# The rigid-bond test and the residual left by a stretching bond

## What Bragg intensities contain

**Student:** I have a refined structure with a displacement tensor for each atom. I am told to check that bonded atoms move equally along their bond. Why should they? They are different atoms.

**Lecturer:** Start with the definitions. Take neutron diffraction, so that the scatterers are nuclei. Nucleus $j$ has mean position $\mathbf r_j$ and displacement $\mathbf u_j$, with $\langle\mathbf u_j\rangle=0$. Angle brackets denote the thermal average, taken with quantum statistics unless I say otherwise. In Cartesian axes the displacement tensor is

$$U_j=\langle \mathbf u_j\mathbf u_j^{T}\rangle .$$

With scattering lengths $b_j$ and scattering vector $\mathbf Q$, the Bragg amplitude of a unit cell is

$$F(\mathbf Q)=\sum_j b_j\,e^{i\mathbf Q\cdot\mathbf r_j}\,\langle e^{i\mathbf Q\cdot\mathbf u_j}\rangle ,\qquad \langle e^{i\mathbf Q\cdot\mathbf u_j}\rangle=e^{-\frac12\mathbf Q^{T}U_j\mathbf Q}.$$

The second equality holds for Gaussian displacements, which a harmonic crystal has.

**Student:** Then I can get the bond's vibration from $U_A$ and $U_B$ directly.

**Lecturer:** Let $\mathbf n$ be the unit vector from the mean position of $A$ to that of $B$, and write $a=\mathbf n\cdot\mathbf u_A$ and $b=\mathbf n\cdot\mathbf u_B$. The stretch is $q=b-a$, and

$$\langle q^2\rangle=\langle a^2\rangle+\langle b^2\rangle-2\langle ab\rangle .$$

Each average in $F$ involves one atom, so $\langle ab\rangle$ does not appear there. The two tensors do give

$$\langle a^2\rangle=\mathbf n^{T}U_A\mathbf n,\qquad \langle b^2\rangle=\mathbf n^{T}U_B\mathbf n,$$

and hence their difference

$$\Delta=\mathbf n^{T}(U_B-U_A)\,\mathbf n=\langle b^2\rangle-\langle a^2\rangle .$$

Exchanging the labels $A$ and $B$ reverses $\mathbf n$, which leaves each quadratic form unchanged, and reverses the sign of $\Delta$. The order of the labels must therefore be stated with the value.

## A bond of fixed length

**Student:** Now make the bond rigid. Does that stop the atoms from moving differently?

**Lecturer:** It stops them from moving differently along $\mathbf n$. Let $d$ be the distance between the mean positions and $\mathbf w=\mathbf u_B-\mathbf u_A$. Split $\mathbf w$ into its part $q$ along $\mathbf n$ and its part $\mathbf w_\perp$ across it. The instantaneous distance is

$$|d\,\mathbf n+\mathbf w|=\sqrt{(d+q)^2+w_\perp^2}=d+q+O(w^2).$$

The transverse part enters at second order. The premise "fixed length to first order" therefore means $q=0$ for every displacement in the ensemble. Then $a=b$ every time, so $\langle a^2\rangle=\langle b^2\rangle$ and

$$\boxed{\Delta=0\quad\text{for a bond of fixed length, to first order.}}$$

The transverse displacements may still differ, so $U_A$ and $U_B$ need not be equal as tensors.

**Student:** And if I find $\Delta=0$, I have proved the bond rigid.

**Lecturer:** That does not follow. Factor the difference of squares:

$$\Delta=\langle (b-a)(b+a)\rangle=\langle q\,(a+b)\rangle .$$

A zero says that the stretch is uncorrelated with the sum of the two displacements. The stretch itself can be nonzero. I will give you a case once we have the formula for a vibrating pair.

## Every pair in a rigid body

**Student:** Suppose the whole molecule is rigid and librates. An atom far from the rotation axis swings more than one near it. Surely $\Delta$ fails for distant pairs.

**Lecturer:** Write the motion to first order in the libration vector $\boldsymbol\lambda$:

$$\mathbf u(\mathbf r)=\mathbf t+\boldsymbol\lambda\times\mathbf r ,$$

where $\mathbf t$ is the translation of the body's origin and $\mathbf r$ is measured from that origin. Project on $\mathbf n$ and permute the triple product:

$$\mathbf n\cdot\mathbf u(\mathbf r)=\mathbf n\cdot\mathbf t+\boldsymbol\lambda\cdot(\mathbf r\times\mathbf n).$$

Define $T=\langle\mathbf t\mathbf t^{T}\rangle$, $L=\langle\boldsymbol\lambda\boldsymbol\lambda^{T}\rangle$ and $S=\langle\boldsymbol\lambda\mathbf t^{T}\rangle$. Squaring and averaging gives

$$\mathbf n^{T}U(\mathbf r)\,\mathbf n=\mathbf n^{T}T\mathbf n+2\,\mathbf p^{T}S\,\mathbf n+\mathbf p^{T}L\,\mathbf p,\qquad \mathbf p=\mathbf r\times\mathbf n .$$

The position enters through $\mathbf p$ alone. For a pair with $\mathbf r_B=\mathbf r_A+d\,\mathbf n$,

$$\mathbf r_B\times\mathbf n=\mathbf r_A\times\mathbf n+d\,\mathbf n\times\mathbf n=\mathbf r_A\times\mathbf n .$$

Both atoms have the same $\mathbf p$, so $\Delta=0$. Nothing here required a chemical bond between them. The result holds for each pair in the body, with $\mathbf n$ taken along the line joining that pair.

**Student:** So the larger swing of the outer atom is real, but it lies across the line.

**Lecturer:** The difference of the two displacements is $d\,\boldsymbol\lambda\times\mathbf n$, and that vector is perpendicular to $\mathbf n$.

## Let the bond stretch

**Student:** Real bonds vibrate. If $A$ and $B$ stretch against each other, each moves, so perhaps the effect cancels.

**Lecturer:** Let the masses decide. Put $M=m_A+m_B$, and define the centre-of-mass displacement along the bond and the reduced mass by

$$X=\frac{m_Aa+m_Bb}{M},\qquad \mu=\frac{m_Am_B}{M}.$$

Together with $q=b-a$ this inverts to

$$a=X-\frac{m_B}{M}q,\qquad b=X+\frac{m_A}{M}q .$$

Square both and subtract. The terms in $X^2$ cancel. The cross terms add to $2Xq\,(m_A+m_B)/M=2Xq$. The last terms give $(m_A^2-m_B^2)q^2/M^2=(m_A-m_B)q^2/M$. Hence

$$\Delta=2\langle Xq\rangle+\frac{m_A-m_B}{m_A+m_B}\,\langle q^2\rangle .$$

This is an identity; no dynamics has been used.

**Student:** You will now throw away the first term.

**Lecturer:** I need a premise for that. The kinetic energy along the bond separates:

$$\tfrac12m_A\dot a^2+\tfrac12m_B\dot b^2=\tfrac12M\dot X^2+\tfrac12\mu\dot q^2 .$$

Now assume that the potential separates too,

$$V=\tfrac12\mu\omega^2q^2+W(X,\ldots),$$

where the dots stand for all other coordinates of the crystal, and $W$ does not contain $q$. This is what I mean by a decoupled harmonic stretch of angular frequency $\omega$. The Hamiltonian is then a sum of two commuting parts, and the thermal density operator $e^{-H/kT}/Z$ is a product of two factors. Therefore $\langle Xq\rangle=\langle X\rangle\langle q\rangle$. The oscillator potential is even in $q$, so $\langle q\rangle=0$, and the cross term vanishes.

## The mean-square stretch

**Student:** That leaves $\langle q^2\rangle$. Can I use $kT$ divided by the force constant?

**Lecturer:** That is the classical value. Let us derive the quantum one and see when yours follows. With ladder operators $c$ and $c^\dagger$,

$$q=\sqrt{\frac{\hbar}{2\mu\omega}}\,(c+c^\dagger).$$

In level $v$ the terms $cc$ and $c^\dagger c^\dagger$ have zero expectation value, while $cc^\dagger+c^\dagger c$ gives $2v+1$. So

$$\langle q^2\rangle_v=\frac{\hbar}{\mu\omega}\left(v+\tfrac12\right).$$

Let $x=\hbar\omega/kT$ and $y=e^{-x}$. The Boltzmann weights are proportional to $y^v$. From $\sum_v y^v=1/(1-y)$ and $\sum_v v\,y^v=y/(1-y)^2$, the mean level is

$$\langle v\rangle=\frac{y}{1-y}=\frac{1}{e^{x}-1}.$$

Adding one half,

$$\langle v\rangle+\tfrac12=\frac{e^x+1}{2(e^x-1)}=\tfrac12\coth\frac{x}{2}.$$

Therefore

$$\langle q^2\rangle=\frac{\hbar}{2\mu\omega}\coth\frac{\hbar\omega}{2kT},$$

and the residual of the decoupled pair is

$$\boxed{\Delta=\frac{\hbar}{2\mu\omega}\coth\!\left(\frac{\hbar\omega}{2kT}\right)\frac{m_A-m_B}{m_A+m_B}}$$

Since $(m_A-m_B)/(\mu M)=1/m_B-1/m_A$, the same result reads

$$\Delta=\frac{\hbar}{2\omega}\left(\frac1{m_B}-\frac1{m_A}\right)\coth\frac{\hbar\omega}{2kT}.$$

If $B$ is the lighter atom, $\Delta$ is positive: the lighter atom has the larger mean-square displacement along the bond.

**Student:** And your promised case of a zero without rigidity?

**Lecturer:** Set $m_A=m_B$. Then $\Delta=0$, while $\langle q^2\rangle$ is positive. The two atoms move by equal and opposite amounts in the stretch, and the test cannot see it.

## An objection from classical statistics

**Student:** I still object. For small $z$, $\coth z$ approaches $1/z$. Your formula then becomes

$$\Delta\to\frac{kT}{f}\,\frac{m_A-m_B}{m_A+m_B},\qquad f=\mu\omega^2 .$$

But classical positions are distributed as $e^{-V/kT}$, and a potential energy does not know the masses. How can a classical mean-square displacement depend on them?

**Lecturer:** The masses came in through the premise. We required that $W$ depend on the pair through $X$, and the definition of $X$ contains $m_A$ and $m_B$. A potential chosen that way does contain the masses. Take instead a potential written without them, in which atom $A$ is tethered to its site by a spring $g$:

$$V=\tfrac12g\,a^2+\tfrac12f\,(b-a)^2 .$$

Classically $a$ and $q$ are independent, with $\langle a^2\rangle=kT/g$ and $\langle q^2\rangle=kT/f$. Since $b=a+q$,

$$\Delta=\langle q^2\rangle+2\langle aq\rangle=\frac{kT}{f}.$$

**Student:** No masses, as I said. So the identity with $X$ must be wrong.

**Lecturer:** Use it. From $X=a+(m_B/M)q$ we get $\langle Xq\rangle=(m_B/M)\,kT/f$, and

$$2\langle Xq\rangle+\frac{m_A-m_B}{M}\langle q^2\rangle=\frac{2m_B+m_A-m_B}{M}\,\frac{kT}{f}=\frac{kT}{f}.$$

The identity holds. In this potential the cross term is nonzero and removes the mass dependence. The boxed residual needs the decoupling premise, including in its classical limit.

**Student:** Then for a tethered pair with a quantum stretch I have no idea what to expect.

**Lecturer:** It can be calculated. In the coordinates $\sqrt{m_A}\,a$ and $\sqrt{m_B}\,b$ the tethered potential has the matrix

$$D=\begin{pmatrix}(f+g)/m_A & -f/\sqrt{m_Am_B}\\ -f/\sqrt{m_Am_B} & f/m_B\end{pmatrix}.$$

Let its eigenvalues be $\omega_k^2$ and its normalised eigenvectors $(e_{Ak},e_{Bk})$. Each normal coordinate is an independent oscillator of unit mass, so our oscillator result applies to it with $\mu$ replaced by 1. Transforming back,

$$\langle a^2\rangle=\frac1{m_A}\sum_{k}e_{Ak}^2\,\frac{\hbar}{2\omega_k}\coth\frac{\hbar\omega_k}{2kT},$$

and $\langle b^2\rangle$ follows with $B$ in place of $A$. The difference gives $\Delta$ with the coupling included.

## An O–H bond modelled on oxalic acid dihydrate

**Student:** Let me try a water O–H bond in oxalic acid dihydrate. I take $A=\mathrm O$ and $B=\mathrm H$.

**Lecturer:** We treat a model of that bond: one O and one H, with the second H of the water molecule left out. Take the temperature as 100 K, the masses as 15.999 amu and 1.008 amu, and an assumed stretching wavenumber $\tilde\nu$ of 3400 cm⁻¹. The numbers we obtain belong to this model. First compute the decoupled residual, using $\omega=2\pi c_0\tilde\nu$ with $c_0$ the speed of light.

**Student:** I get:

| Quantity | Value |
|---|---|
| $\mu$ | 0.9483 amu |
| $\omega$ | 6.40 × 10¹⁴ s⁻¹ |
| $\hbar\omega/2kT$ | 24.5 |
| $\coth(\hbar\omega/2kT)$ | 1.000 |
| $\langle q^2\rangle$ | 0.00523 Å² |
| $(m_A-m_B)/(m_A+m_B)$ | 0.881 |
| $\Delta$ | 0.00461 Å² |

Suppose my checking routine flags any bond whose $|\Delta|$ exceeds 0.001 Å². It would flag this one, although nothing is wrong with the tensors.

**Lecturer:** It would, because it compares $\Delta$ with the value for a rigid bond. The residual calculated here is the value to compare with, provided that the stretch is decoupled.

**Student:** Which is the premise I distrust. Tether the oxygen.

**Lecturer:** Keep $f=\mu\omega^2$ and assume $g/f=$ 0.02. Diagonalising $D$ and inserting its two frequencies gives $\langle a^2\rangle=$ 0.01298 Å² for O and $\langle b^2\rangle=$ 0.01762 Å² for H. What is their difference?

**Student:** It is 0.00464 Å², which differs from the decoupled value by 0.65 %. If I subtract the decoupled residual first, what remains is below my threshold.

Compared with the separate displacements $\langle a^2\rangle$ and $\langle b^2\rangle$, which fall steeply as the tether stiffens, their difference $\Delta$ hardly changes and stays close to the decoupled value. The plot varies $g/f$ at 100 K, with the two masses and $\tilde\nu=$ 3400 cm⁻¹ held fixed.

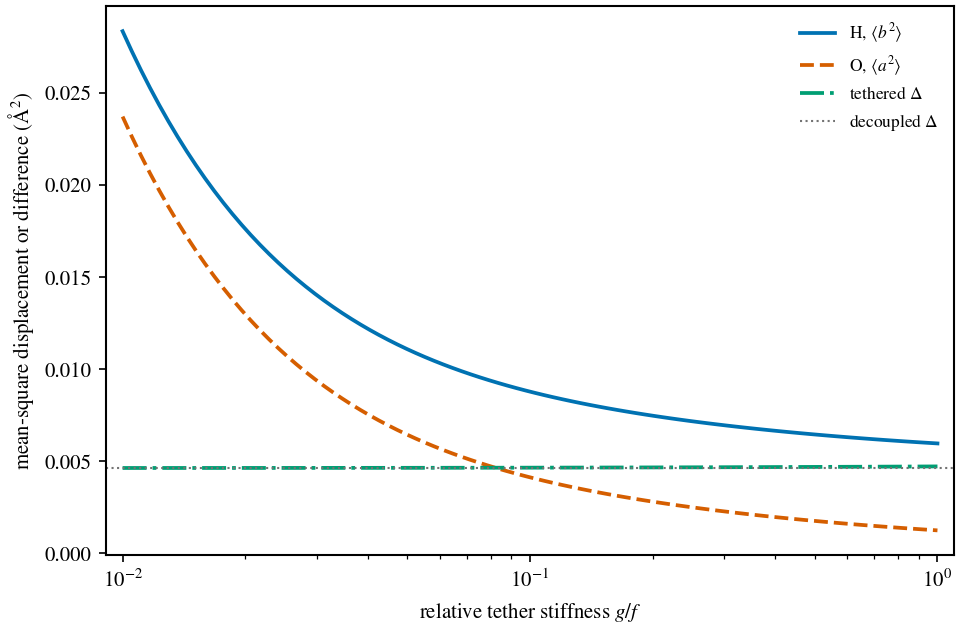

**Lecturer:** So in this model the tethered O–H pair fails a comparison with zero and passes a comparison with the mass-dependent residual,

$$\Delta=\frac{\hbar}{2\omega}\left(\frac1{m_{\mathrm H}}-\frac1{m_{\mathrm O}}\right)\coth\frac{\hbar\omega}{2kT}=\ \text{0.00461 Å}^2 .$$